Dear colleague,

The air speed on the axis of your flanged hood follows from the volume flow, the radius of the opening and the distance from its face. For a circular opening of radius $a$ with uniform face velocity $v_0$, the result is

$$v(x)=v_0\left[1-\frac{x}{\sqrt{x^2+a^2}}\right],\qquad v(x)\to\frac{Q}{2\pi x^2}\quad (x/a\to\infty),$$

where $x$ is the distance from the face along the axis and $Q=\pi a^2v_0$ is the volume flow into the hood. Here is the derivation, from premises to a number for a canister connection.

## Premises and conventions

Let the flange and the opening lie in the plane $z=0$, with the room at $z>0$. The origin is the centre of the opening, $\rho$ is the distance from the axis and $r=\sqrt{\rho^2+z^2}$. The premises are these.

1. The air has constant density, so its velocity obeys $\nabla\cdot\mathbf u=0$.
2. The flow is irrotational, so $\mathbf u=\nabla\varphi$ in the half-space $z>0$. With premise 1 this gives $\nabla^2\varphi=0$.
3. The flange is an infinite, impermeable plane, and the half-space contains no other body, source or sink.
4. Air enters the opening with uniform normal velocity $v_0$. Since inflow points towards negative $z$,
$$\left.\frac{\partial\varphi}{\partial z}\right|_{z=0}=\begin{cases}-v_0,&\rho<a,\\ 0,&\rho>a.\end{cases}$$
5. Far away the room air is at rest. Specifically, $\varphi=O(1/r)$ and $|\nabla\varphi|=O(1/r^2)$, which also fixes the additive constant in $\varphi$.
6. Near the rim $\varphi$ stays bounded, and the speed at distance $\varepsilon$ from the rim, multiplied by $\varepsilon$, tends to zero as $\varepsilon\to0$.

The capture velocity $v$ is counted positive towards the hood: $v(x)=-\partial\varphi/\partial z$ at $\rho=0$, $z=x$.

## Step 1: a function that fits the flange

Choose a point $P$ on the axis at height $x>0$. Place a unit pole at $P$ and an equal one at its mirror image behind the flange:

$$G(\rho,z)=\frac{1}{\sqrt{\rho^2+(z-x)^2}}+\frac{1}{\sqrt{\rho^2+(z+x)^2}}.$$

In the half-space, $G$ is harmonic except at $P$. Its normal derivative on the plane is

$$\left.\frac{\partial G}{\partial z}\right|_{z=0}=\frac{x}{(\rho^2+x^2)^{3/2}}-\frac{x}{(\rho^2+x^2)^{3/2}}=0.$$

This cancellation removes the unknown values of $\varphi$ on the plane from the next step. What remains there is the normal velocity, which premise 4 supplies.

## Step 2: Green's identity

Take the half-space inside a large hemisphere of radius $L$. Cut out a small ball of radius $\delta$ around $P$ and a half-tube of radius $\varepsilon$ around the rim. In the remaining volume both $\varphi$ and $G$ are harmonic, so Green's second identity gives

$$\oint\left(G\,\frac{\partial\varphi}{\partial n}-\varphi\,\frac{\partial G}{\partial n}\right)dS=0,$$

with $n$ pointing out of that volume. The boundary has four parts.

**The plane.** Here $\partial/\partial n=-\partial/\partial z$. The second term vanishes by Step 1. In the first, $\partial\varphi/\partial n=v_0$ on the opening and zero on the flange, while $G=2/\sqrt{\rho^2+x^2}$. As $\varepsilon\to0$ the contribution becomes

$$v_0\int_{\rho<a}\frac{2}{\sqrt{\rho^2+x^2}}\,dA.$$

**The small sphere.** The outward normal of the volume points towards $P$, so $\partial G/\partial n=1/\delta^2$ plus a bounded term from the image pole. The area is $4\pi\delta^2$ and $\varphi$ is continuous at $P$, so the second term tends to $-4\pi\varphi(P)$. The first term is of order $\delta^{-1}\delta^2=\delta$ and vanishes as $\delta\to0$.

**The large hemisphere.** Both products in the integrand are $O(L^{-3})$ by premise 5, and the area is $2\pi L^2$. The contribution is $O(1/L)$ and vanishes as $L\to\infty$.

**The half-tube.** Its area is proportional to $\varepsilon$, and $G$ and its derivatives are bounded there because $P$ is away from the rim. By premise 6 both terms vanish as $\varepsilon\to0$.

Adding the surviving parts and solving for $\varphi(P)$ gives

$$\varphi(P)=\frac{v_0}{2\pi}\int_{\rho<a}\frac{dA}{\sqrt{\rho^2+x^2}}.$$

## Step 3: the integral over the opening

The integrand depends on $\rho$ alone, so $dA=2\pi\rho\,d\rho$. Because $\sqrt{\rho^2+x^2}$ has the derivative $\rho/\sqrt{\rho^2+x^2}$ with respect to $\rho$,

$$\varphi(P)=v_0\int_0^a\frac{\rho\,d\rho}{\sqrt{\rho^2+x^2}}=v_0\left(\sqrt{x^2+a^2}-x\right).$$

This holds at every height $x>0$ on the axis, so it may be differentiated along the axis:

$$v(x)=-\frac{d}{dx}\left[v_0\left(\sqrt{x^2+a^2}-x\right)\right]=v_0\left[1-\frac{x}{\sqrt{x^2+a^2}}\right].$$

As $x\to0$ the velocity tends to $v_0$, in agreement with premise 4.

## Step 4: such a flow exists

The derivation has shown what the axial velocity must be if a flow meets the premises. One does. For any point $\mathbf r$ in the half-space, put

$$\varphi(\mathbf r)=\frac{v_0}{2\pi}\int_{\text{opening}}\frac{dA'}{|\mathbf r-\mathbf r'|}.$$

It is harmonic for $z>0$, since each pole lies in the plane. Its normal derivative is

$$\frac{\partial\varphi}{\partial z}=-\frac{v_0}{2\pi}\int_{\text{opening}}\frac{z\,dA'}{|\mathbf r-\mathbf r'|^3}=-v_0\,\frac{\Omega}{2\pi},$$

where $\Omega$ is the solid angle that the opening subtends at $\mathbf r$. When $\mathbf r$ approaches an interior point of the opening, $\Omega\to2\pi$; when it approaches a point of the flange outside the rim, $\Omega\to0$. Premise 4 is therefore met.

For $r>a$, each distance $|\mathbf r-\mathbf r'|$ is at least $r-a$. Hence $\varphi\le Q/[2\pi(r-a)]$ and $|\nabla\varphi|\le Q/[2\pi(r-a)^2]$, which is premise 5.

For premise 6, let $d$ be the distance between $\mathbf r'$ and the projection of $\mathbf r$ onto the plane. Since $|\mathbf r-\mathbf r'|\ge d$, the part of the opening with $d<a$ contributes at most $2\pi a$ to the integral, and the rest at most $\pi a^2/a=\pi a$. Thus $\varphi\le 3v_0a/2$. The normal velocity is bounded by $v_0$, because $\Omega\le2\pi$. For the velocity parallel to the plane, the divergence theorem on the disc gives

$$\nabla_\parallel\varphi=-\frac{v_0}{2\pi}\oint_{\text{rim}}\frac{\mathbf n'\,dl'}{|\mathbf r-\mathbf r'|},$$

with $\mathbf n'$ the outward normal of the rim in the plane. At distance $\varepsilon$ from the rim, $\varepsilon/|\mathbf r-\mathbf r'|\le1$. By axial symmetry $\mathbf r$ can approach one fixed rim point, and then this ratio tends to zero at every other rim point. By dominated convergence, $\varepsilon|\nabla_\parallel\varphi|\to0$. All the premises are met.

The solid angle also gives the result a geometric reading: $v/v_0$ is the fraction of the hemisphere of directions that the opening fills, as seen from the point on the axis.

## Step 5: the far field and its sign of error

Multiplying the bracket above and below by $\sqrt{x^2+a^2}+x$ gives the equivalent form

$$v(x)=\frac{v_0a^2}{\sqrt{x^2+a^2}\left(\sqrt{x^2+a^2}+x\right)}.$$

For $x\gg a$ the denominator tends to $2x^2$ in ratio, so

$$v(x)\to\frac{v_0a^2}{2x^2}=\frac{Q}{2\pi x^2}.$$

This is the flow $Q$ divided by the area of a hemisphere of radius $x$. At finite $x$ the two factors in the denominator exceed $x$ and $2x$, so the far formula overestimates the axial velocity at every distance. Expanding $1-(1+a^2/x^2)^{-1/2}$ in powers of $a^2/x^2$ gives the leading correction:

$$v(x)=\frac{Q}{2\pi x^2}\left[1-\frac{3a^2}{4x^2}+O\!\left(\frac{a^4}{x^4}\right)\right].$$

## Step 6: the reach of the hood

Suppose a velocity $v_c$ is required at the connection, with $0<v_c<v_0$. Write $u=v_c/v_0$ and $s=x/a$. Setting $v=v_c$ gives $s/\sqrt{s^2+1}=1-u$. Both sides are positive, so squaring is reversible and leads to

$$s^2\left[1-(1-u)^2\right]=(1-u)^2,\qquad x_c=a\,\frac{1-u}{\sqrt{u(2-u)}}.$$

Since $dv/dx=-v_0a^2/(x^2+a^2)^{3/2}<0$, the requirement is met for $0<x\le x_c$ and missed beyond $x_c$.

## The canister connection

Consider a model hood centred over the connection of a dry-bed canister, with the connection on the axis. The opening has radius 100 mm, the flow is 0.12 m³/s, and the connection lies 150 mm from the face. The required velocity is an assumed criterion of 0.5 m/s. By premise 3, the model treats the flange as infinite and leaves out the obstruction by the canister body.

The face velocity is

$$v_0=\frac{Q}{\pi a^2}=3.82\ \text{m/s},$$

and the velocity at the connection is

$$v=v_0\left[1-\frac{x}{\sqrt{x^2+a^2}}\right]=0.642\ \text{m/s}.$$

The far formula would give 0.849 m/s, which is too high by 32.3%. The model hood meets the assumed criterion at the connection, and its reach is $x_c=$ 176 mm. The connection can therefore move a further 25.7 mm from the face along the axis before the velocity falls to the criterion.

The capture velocity $v$ on the axis is plotted here against the distance $x$ from the face, from the full result and from the far formula, with the radius held at 100 mm and the flow at 0.12 m³/s. The full result is still above the criterion at the connection and crosses it at $x_c=$ 176 mm. The far formula lies above the full result throughout and crosses the criterion farther out, so it would overstate the reach.

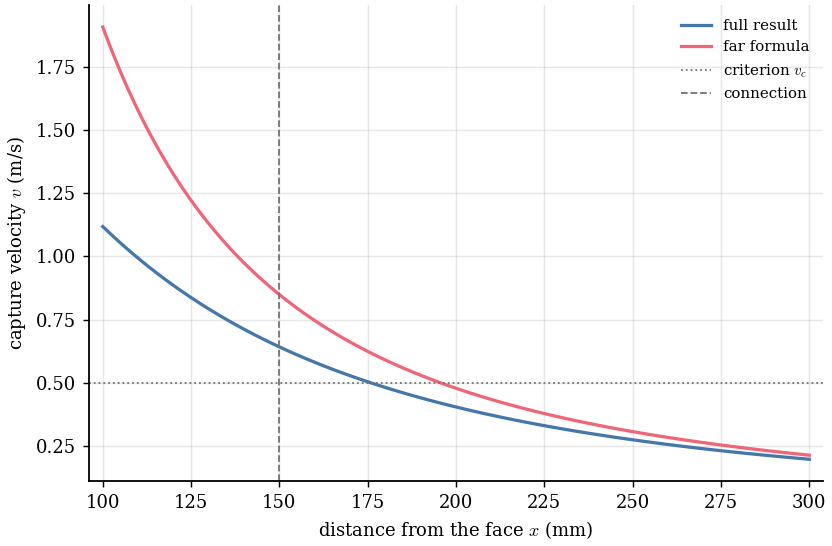

